In the *ABC* model of a light-emitting diode, electrons and holes share one density $n$ in the active layer and recombine in three ways: through defects at rate $An$, radiatively at rate $Bn^2$, and by Auger processes at rate $Cn^3$. The coefficients $A$, $B$ and $C$ are taken as constant, and every injected carrier is assumed to recombine in the layer. Dividing both losses by the radiative rate gives the loss ratio

$$r(n)=\frac{A}{Bn}+\frac{Cn}{B},$$

which fixes the internal quantum efficiency, $\eta = 1/(1+r)$. The example is a model active layer 21 nm thick, with coefficients typical of nitride emitters.

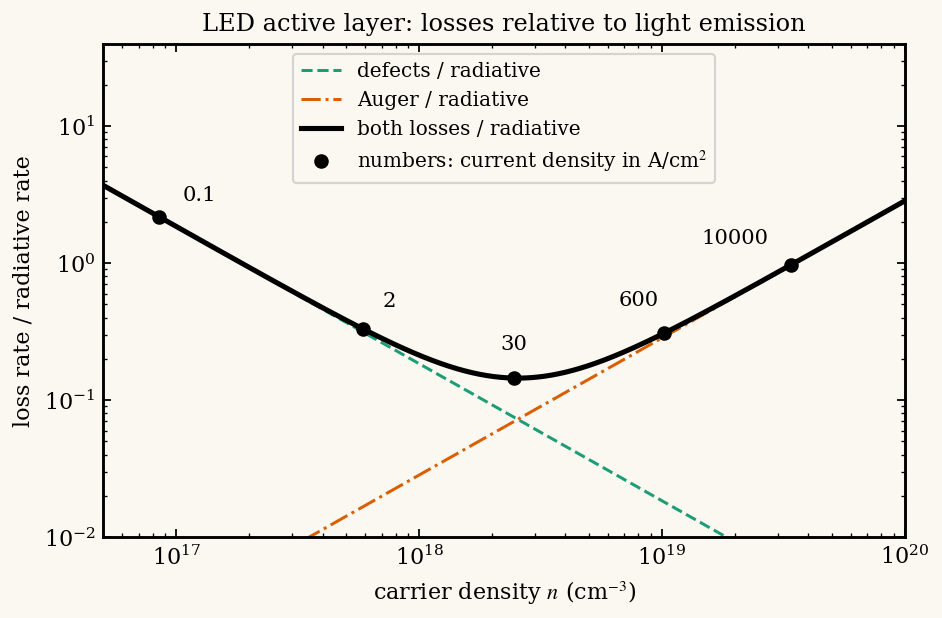

**The two straight lines.** On logarithmic axes each loss has a slope set by its order in $n$ relative to the radiative process. The dashed defect line falls by one decade per decade of density, because defect recombination is one order lower. The dash-dotted Auger line rises equally steeply, being one order higher. Changing a coefficient shifts these lines without tilting them.

**The crossing.** The product of the two ratios, $AC/B^2$, does not depend on $n$, so their sum is smallest where they are equal. The minimum of the black curve therefore lies directly above the crossing, at $n_\mathrm{m}=\sqrt{A/C}$, and at twice its height. The crossing is at 0.0724, which gives $r\approx0.145$ and a peak efficiency of 87.3 %. At the optimum, defects and Auger processes consume equal numbers of carriers. The density read off below the minimum, once squared, is the ratio $A/C$.

**The mirror symmetry.** Replacing $n$ by $n_\mathrm{m}^2/n$ exchanges the two loss terms and leaves $r$ unchanged. The black curve is thus symmetric about its minimum on the logarithmic density axis, and every efficiency below the peak occurs at two densities. The dots marked 2 and 600 form nearly such a pair. Their efficiencies are almost the same, yet the black curve follows a different coloured line at each. A single efficiency value cannot identify the dominant loss; the sign of its change with current can.

**The current labels.** The current density is $J=qdBn^2(1+r)$, with $q$ the elementary charge and $d$ the layer thickness. The spacing of the dots shows how density responds to current. From 0.1 to 2 A/cm², a factor of 20 in current raises $n$ about sevenfold, corresponding to $n\propto J^{0.65}$. From 600 to 10000 A/cm², a factor of about 17 raises it only some 3.3 times, or $n\propto J^{0.4}$. The first exponent lies between the defect limit of 1 and the radiative limit of 1/2; the second lies between 1/2 and the Auger limit of 1/3. The symmetry in density consequently does not carry over exactly to a logarithmic current axis.

**Droop and material quality.** The loss of efficiency to the right of the minimum is called *droop*. Its size depends on the defect coefficient, even though defects contribute little there. Suppose $A$ is reduced tenfold. The dashed line drops by one decade, and the crossing slides down the unchanged Auger line by half a decade in both density and height. The minimum of $r$ becomes about 0.046, raising the peak efficiency to 96 %, while the current at the peak falls roughly tenfold. At the dot marked 10000, where $r$ is close to 1, almost nothing changes: the efficiency, 50.7 % before the reduction, remains near 51 %. The fall from the peak to this point grows from about 37 to 45 percentage points. A cleaner layer is more efficient at every current and nevertheless shows stronger droop, with an earlier onset. Reducing droop at high current instead requires a smaller $C/B$ or a lower carrier density at the same current, for instance through a thicker active layer.

**Range of validity.** On the right-hand side of the plot the carriers become degenerate, and $B$ and $C$ no longer remain constant, so the straight Auger line is an idealisation. The assignment of the rising branch to Auger recombination is also part of the model: carrier leakage growing as $n^3$ would produce the same slope.

Cost: the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
